Question

Why does nuclear polarisation stop at √[8/(πN)] in the box model?

I am modelling a quantum dot in which one electron spin is coupled with the same hyperfine constant to N = 100000 spin-1/2 nuclei (the box model). The nuclei start unpolarised. I set the electron to spin up, let it exchange spin with the nuclei for a while, reset it to up, and repeat. Every flip-flop hands one unit of angular momentum to the nuclei, and my model has no nuclear relaxation, so I expected that enough cycles would polarise them completely. Yet the mean polarisation is supposed to stop at √[8/(πN)] for large N. What stops it, and where do the 8 and the π come from? Can this be derived in two independent ways, with the assumptions of each spelled out?

Answer

With equal couplings the electron acts on the total nuclear spin, and it cannot change the length of that spin. The pumping aligns whatever total spin the nuclei had at the start, and then it stops. For large N the mean initial length is √(2N/π), while full polarisation needs N/2. The ratio of the two is √[8/(πN)].

Route 1 below solves the dynamics state by state and counts angular-momentum multiplets. Route 2 uses an operator balance equation and the moments of a random vector.

Model and conventions

All spins are measured in units of ħ. The electron spin is S. The total nuclear spin is I = ½ Σ σ_k, where σ_k is the vector of Pauli matrices of nucleus k and k runs from 1 to N. The ladder operators are I± = I_x ± iI_y, and likewise for S.

The Hamiltonian is ε_e S_z + ε_n I_z + a S·I, with Zeeman energies ε_e and ε_n and a coupling a ≠ 0 per nucleus. The part ε_n(S_z + I_z) commutes with the rest. It generates a rotation about z, which changes neither the electron's up state nor the statistics of I_z and I², so we drop it. With Δ = ε_e − ε_n,

H = Δ S_z + a S_z I_z + (a/2)(S₊I₋ + S₋I₊).   (1)

One cycle starts with the electron in |↑⟩ and evolves the system under H for a time τ. The reset then traces out the electron and replaces it by a fresh |↑⟩, without acting on the nuclei. "Unpolarised" means that all 2^N nuclear basis states are equally likely, so that the initial density matrix ρ₀ is the identity divided by 2^N. The polarisation is

P = 2⟨I_z⟩/N,   (2)

and P∞ is its limit after many cycles at fixed N.

The commutation rules [I_z, I±] = ±I± and [I₊, I₋] = 2I_z give

I₋I₊ = I² − I_z(I_z + 1),   I₊I₋ = I₋I₊ + 2I_z.   (3)

The nuclei enter H through the components of I, and each of these commutes with I². Hence [H, I²] = 0. The reset leaves the nuclear density matrix alone, so the whole probability distribution of I² is the same after every cycle.

A nuclear state |ψ⟩ is called dark if I₊|ψ⟩ = 0. Both flip-flop terms of (1) then annihilate |↑⟩|ψ⟩, one because S₊|↑⟩ = 0 and the other because I₊|ψ⟩ = 0. An up electron cannot pass its spin to such a state.

Route 1: climb the ladders and count them

Step 1. The ladders.

Use the basis |J, m, ν⟩, in which I² has the eigenvalue J(J + 1) and I_z has the eigenvalue m = −J, …, J. The label ν distinguishes multiplets with the same J. Call each multiplet a ladder and each m a rung. The operators I± change neither J nor ν, and

I₊|J, m, ν⟩ = g |J, m + 1, ν⟩,   g² = (J − m)(J + m + 1).

The top rung, m = J, has g = 0 and is dark. Every lower rung has g > 0. Since ρ₀ is proportional to the identity, it is diagonal in this basis, with probability 1/2^N on each rung of each ladder.

Step 2. One cycle.

For m < J, the Hamiltonian couples |↑⟩|J, m, ν⟩ to the single state |↓⟩|J, m + 1, ν⟩. The diagonal elements of this two-level block are (Δ + am)/2 and −[Δ + a(m + 1)]/2, and the off-diagonal element is ag/2. The splitting E of its eigenvalues obeys

E² = [Δ + a(m + ½)]² + a²g² = Δ² + 2Δa(m + ½) + a²(J + ½)².

Rabi's formula for a two-level system gives the probability of a flip-flop during the time τ:

p(J, m) = (ag/E)² sin²(Eτ/2ħ).   (4)

The two outcomes belong to orthogonal electron states, so tracing out the electron removes the coherence between them. The nuclear density matrix stays diagonal, and the cycles form a Markov chain: climb one rung with probability p(J, m), or stay with probability 1 − p(J, m).

Step 3. The end of the climb.

Assume that Eτ/2ħ is not a multiple of π on any rung below a top rung. Because 0 < E ≤ |Δ| + |a|(J + ½) and J ≤ N/2, a sufficient condition is

0 < [|Δ| + |a|(N + 1)/2] τ < 2πħ.   (5)

Then p(J, m) > 0 for all m < J. The mean wait on a rung is 1/p(J, m) cycles, a ladder has finitely many rungs, and there are no downward steps. The chain therefore reaches m = J with probability 1. Each ladder ends with all of its initial weight on its top rung, so the final ⟨I_z⟩ equals the initial mean of J:

P∞ = 2⟨J⟩/N.   (6)

Step 4. The weight of each J.

Let C(N, k) be the binomial coefficient. A product state with I_z = m has N/2 + m nuclei up, so the fraction of states with this value of m is

b(m) = C(N, N/2 + m)/2^N,

with b(m) = 0 for m > N/2. For m ≥ 0, each ladder with J ≥ m contributes one state with I_z = m, and the shorter ladders contribute none. The number of ladders with a given J is therefore the difference 2^N [b(J) − b(J + 1)]. Each has 2J + 1 rungs of probability 1/2^N, so the probability of J is

w(J) = (2J + 1)[b(J) − b(J + 1)].   (7)

Here J runs in unit steps up to N/2, starting from 0 for even N and from ½ for odd N.

Step 5. The sum.

We need ⟨J⟩ = Σ J(2J + 1)[b(J) − b(J + 1)]. Collect the terms that contain a given b(J). Its coefficient is

J(2J + 1) − (J − 1)(2J − 1) = 4J − 1.

At the lower end, b(0) has coefficient 0 for even N. For odd N, b(½) has coefficient 1, which is again 4J − 1. In both cases

⟨J⟩ = Σ (4J − 1) b(J), summed over J > 0.   (8)

Neighbouring binomial coefficients satisfy (N/2 − m) b(m) = (N/2 + m + 1) b(m + 1). It follows that

2m b(m) = (N/2 + m) b(m) − (N/2 + m + 1) b(m + 1),

so the sum of 2m b(m) telescopes to the first term at its lower end.

For even N this gives Σ 4J b(J) = N b(0). The symmetry b(−m) = b(m) and the normalisation of b give Σ b(J) = [1 − b(0)]/2 over J > 0. For odd N the two sums are (N + 1) b(½) and ½. Inserting them into (8),

⟨J⟩ = (N + ½) b(0) − ½ for even N,
⟨J⟩ = (N + 1) b(½) − ½ for odd N.

With (6) we have the limit in closed form:

P∞ = [(2N + 1) b(0) − 1]/N for even N,
P∞ = [2(N + 1) b(½) − 1]/N for odd N.   (9)

Take N = 2 as a check. The triplet has weight 3/4 and ends fully polarised, while the singlet has weight 1/4 and is dark from the start. So P∞ = 3/4, which is what (9) gives with b(0) = ½.

Step 6. Large N.

For even N, Stirling's series gives

b(0) = √[2/(πN)] [1 − 1/(4N) + O(1/N²)].

For odd N, Pascal's rule shows that b(½) equals the b(0) of N + 1 nuclei. Substitution into (9) gives the same expansion for both parities:

P∞ = √[8/(πN)] [1 + 1/(4N) + O(1/N²)] − 1/N.   (10)

The leading term is √[8/(πN)].

The gap between the two curves in the figure closes as N grows: the leading term, a straight line of slope −½ on these logarithmic axes, exceeds the closed form (9) by 21 % at N = 10, but by only 2.0 % at N = 1000. The closed form is drawn as a smooth curve through its values for even N. It starts at 3/4 for N = 2 and falls ever further below full polarisation as nuclei are added.

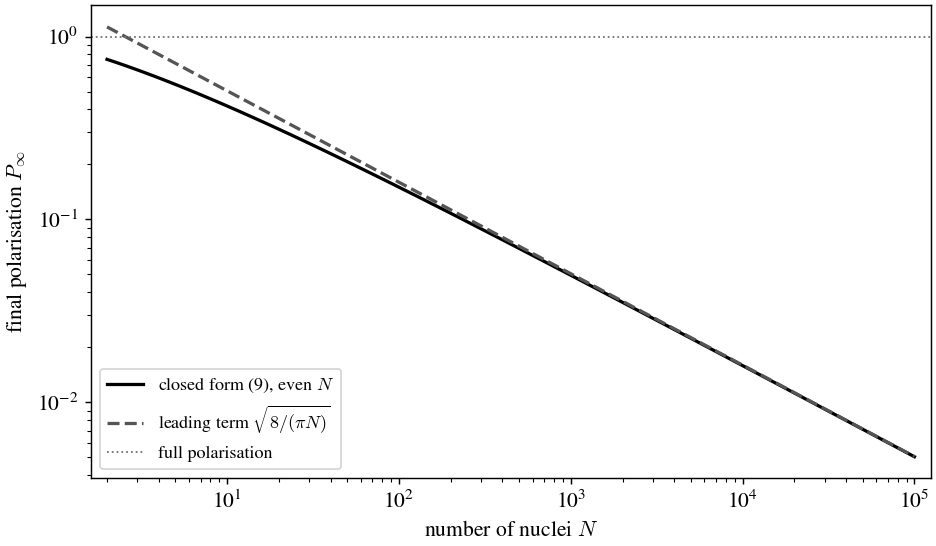

Route 2: a balance equation and a Gaussian vector

This route starts again from (1)–(3). It uses neither the multiplet count nor Stirling's series.

Step 1. An equation of motion for short contacts.

Let U = exp(−iHτ/ħ). One cycle maps the nuclear density matrix ρ to K₀ρK₀† + K₁ρK₁†, where K₀ = ⟨↑|U|↑⟩ and K₁ = ⟨↓|U|↑⟩ are operators on the nuclei. Write B = (Δ + aI_z)/2 for the part of H that acts when the electron stays up. Expanding U in τ gives

K₀ = 1 − iτB/ħ − (τ²/2ħ²)[B² + (a²/4) I₋I₊] + O(τ³),
K₁ = −i(aτ/2ħ) I₊ + O(τ²).

Since H conserves S_z + I_z, the operator K₀ conserves I_z and K₁ raises it by one. A density matrix that commutes with I_z, as ρ₀ does, therefore keeps this property. It then commutes with B, and the terms in B cancel from the map. With η = (aτ/2ħ)², the change in one cycle is

δρ = η [I₊ρI₋ − ½ I₋I₊ρ − ½ ρI₋I₊] + O(τ³).

After n cycles define the pumping time s = nη, and let τ → 0 at fixed s, N, a and Δ. The number of cycles grows as 1/τ², so the accumulated remainder is O(τ) and vanishes. This leaves

dρ/ds = I₊ρI₋ − ½ I₋I₊ρ − ½ ρI₋I₊.   (11)

Step 2. The pumping runs until the state is dark.

Multiply (11) by I_z and take the trace. The product I₋I₊ commutes with I_z, so

d⟨I_z⟩/ds = ⟨I₋I_zI₊ − I₋I₊I_z⟩ = ⟨I₋[I_z, I₊]⟩ = ⟨I₋I₊⟩.   (12)

The right side is non-negative, because I₋ is the adjoint of I₊. Thus ⟨I_z⟩ never decreases. It cannot exceed N/2, so the integral of ⟨I₋I₊⟩ over all s is finite.

The derivative of ⟨I₋I₊⟩ is bounded, since (11) contains finite matrices and ρ has unit trace. By Barbalat's lemma, a function with a bounded derivative and a convergent integral tends to zero. Hence ⟨I₋I₊⟩ → 0.

The null space of I₋I₊ is the space of dark states, and its other eigenvalues are positive and finite in number. So the probability of finding the nuclei outside the dark space tends to zero.

Step 3. In the dark space, I_z is fixed by a conserved quantity.

The relation I₊I_z = (I_z − 1)I₊ shows that I_z maps dark states to dark states. We can therefore choose a basis of normalised dark states |ψ⟩ with I_z|ψ⟩ = μ|ψ⟩. The first identity in (3) gives I²|ψ⟩ = μ(μ + 1)|ψ⟩. The second shows that the squared norm of I₋|ψ⟩ is 2μ, so μ ≥ 0. This selects the non-negative root of the quadratic, and on the dark space I_z coincides with the operator

L = √(I² + ¼) − ½.

By step 2, ⟨I_z − L⟩ → 0. But L is a function of I² and commutes with I±, so (11) keeps ⟨L⟩ constant. The final ⟨I_z⟩ is thus ⟨L⟩₀, where the subscript 0 denotes an average in ρ₀.

Introduce the scaled operator X = 4I²/N. Then

√N P∞ = ⟨√(X + 1/N)⟩₀ − 1/√N.

For X ≥ 0 we have √X ≤ √(X + 1/N) ≤ √X + 1/√N, and so

⟨√X⟩₀ − 1/√N ≤ √N P∞ ≤ ⟨√X⟩₀.   (13)

It remains to find the distribution of X in the initial state.

Step 4. The moments of X.

In terms of Pauli matrices, X = (1/N) Σ σ_k·σ_l, with k and l each running over all nuclei. For a fixed positive integer q, the power X^q is 1/N^q times a sum of products of 2q Pauli matrices. In ρ₀ the nuclei are independent, so the average of each product factorises over nuclei. For a single nucleus, ⟨σ_α⟩₀ = 0 and ⟨σ_α σ_β⟩₀ = δ_αβ, where α and β label Cartesian components. The products fall into three classes.

(a) Some nucleus occurs once. The average is zero.

(b) Every nucleus that occurs does so at least twice, and one occurs more than twice. At most q − 1 different nuclei are then involved. There are O(N^(q−1)) such products, each with an average of modulus at most 1, so their contribution to ⟨X^q⟩₀ is O(1/N).

(c) The 2q factors form q pairs on q different nuclei. Each pair gives a Kronecker delta in its component labels. For each way of pairing the factors, the nuclei can be chosen in N(N − 1)…(N − q + 1) ways, and this number divided by N^q tends to 1.

The limit of ⟨X^q⟩₀ is therefore a sum over all pairings of products of Kronecker deltas, summed over the component labels. By Wick's theorem, this same sum is the average of (u_x² + u_y² + u_z²)^q for three independent Gaussian variables of mean 0 and variance 1. The length r of the vector u has the density

f(r) = 4πr² (2π)^(−3/2) exp(−r²/2) = √(2/π) r² exp(−r²/2),

and so, as N → ∞,

⟨X^q⟩₀ → ∫ r^(2q) f(r) dr = (2q + 1)!!,   (14)

with the integral taken from 0 to ∞.

The first two moments can be checked at finite N. Separating the terms with k = l gives X = 3 + (2/N) Σ σ_k·σ_l, now summed over the N(N − 1)/2 pairs k < l. Each σ_k·σ_l has mean 0 and mean square 3, and different pairs are uncorrelated. Hence

⟨X⟩₀ = 3,   ⟨X²⟩₀ = 15 − 6/N,   (15)

whose limits are the values 3 and 15 of (14).

Step 5. The mean length.

The average of exp(λr²) is finite for λ < ½, so the distribution of r² is determined by its moments. By the Fréchet–Shohat theorem, convergence of all moments to those of such a distribution implies convergence in distribution. Thus the distribution of X tends to that of r².

The mean square of √X equals 3 for every N, by (15). This makes √X uniformly integrable, so its mean converges as well:

⟨√X⟩₀ → √(2/π) ∫ r³ exp(−r²/2) dr = 2√(2/π) = √(8/π).

Both bounds in (13) tend to this number, and therefore

√N P∞ → √(8/π),   (16)

in agreement with (10). The factor √(8/π) is the mean length of a three-dimensional Gaussian vector whose components have unit variance. The factor 1/√N is the initial standard deviation of one spin component, √N/2, divided by the full value N/2.

Numbers for your dot

The closed form (9) and the leading term compare as follows.

N = 10: P∞ = 0.4168, leading term 0.5046
N = 100: P∞ = 0.1500, leading term 0.1596
N = 1000: P∞ = 0.04948, leading term 0.05046
N = 100000: P∞ = 0.005036, leading term 0.005046

For your model dot the polarisation stops at 0.504 %, and the leading term exceeds (9) by 0.20 % of its value. Each flip-flop raises I_z by one from an initial mean of zero. The mean number of flip-flops in the entire pumping sequence is therefore ⟨J⟩ = 251.8, whereas full polarisation would take 50000.

The final I_z still varies from run to run, because it equals the initial J. Let W be the standard deviation of I_z, which starts at √N/2 = 158.1. From (15), ⟨J(J + 1)⟩ = 3N/4, so in the final state

W² = 3N/4 − ⟨J⟩ − ⟨J⟩².

This gives W = 106.5. For large N the ratio of final to initial width tends to √(3 − 8/π) = 0.673.

Suppose the electron is afterwards left to precess under (1) with the flip-flop term switched off. The nuclei multiply its coherence by ⟨exp(−iaI_z t/ħ)⟩, whose modulus is 1 − a²W²t²/(2ħ²) + O(t⁴). The dephasing time ħ/(|a|W) defined by this initial decay is longer after pumping by a factor of 1.48.

What each route assumes

Both routes rest on four premises.

First, all nuclei have spin 1/2, the same coupling and the same Zeeman energy, and (1) is the whole Hamiltonian. This is what conserves I². To see the role of equal couplings, give two nuclei the couplings a₁ and a₂. The flip-flop term then contains a₁I₁₊ + a₂I₂₊, where I₁₊ and I₂₊ raise the individual spins. It takes the singlet (|↑↓⟩ − |↓↑⟩)/√2 to (a₂ − a₁)|↑↑⟩/√2. This matrix element between J = 0 and J = 1 vanishes when a₁ = a₂.

Second, the initial state is the fully mixed state ρ₀. Route 1 uses this to give every rung the same weight, and route 2 uses it to factorise averages over nuclei. A vanishing initial ⟨I_z⟩ is a weaker condition and does not fix the answer. For even N, a state with J = 0 and a state with J = N/2, m = 0 both start at P = 0. By the ladder dynamics the first stays there and the second ends at P = 1.

Third, each reset prepares a pure up electron, uncorrelated with the nuclei, and does not act on them. This is why the Markov chain has no downward steps and why (11) has no lowering process.

Fourth, the number of cycles goes to infinity at fixed N, and N is made large afterwards.

Route 1 assumes in addition that the flip probability (4) is nonzero on every rung below the top, for which (5) is sufficient. It needs no expansion in τ and holds for every N up to and including the closed form (9). Large N enters in the last step, through Stirling's series, which also supplies the corrections in (10).

Route 2 assumes in addition the short-contact limit, τ → 0 at fixed nη, in which the cycles become the continuous equation (11). In that limit every state outside the dark space is pumped, so no separate condition on the flip probabilities is needed. The bounds (13) hold for every N. Large N enters when class (b) is dropped and the pairings are counted, so this route delivers the leading term (16) without the corrections in (10).

The extra premises of both routes serve to show that the dark space is reached. The ceiling itself follows from the conservation of I² and the initial state: since m ≤ J in every basis state, ⟨I_z⟩ ≤ ⟨J⟩ after any number of cycles. No choice of contact times τ or detunings Δ can raise the mean polarisation above (9).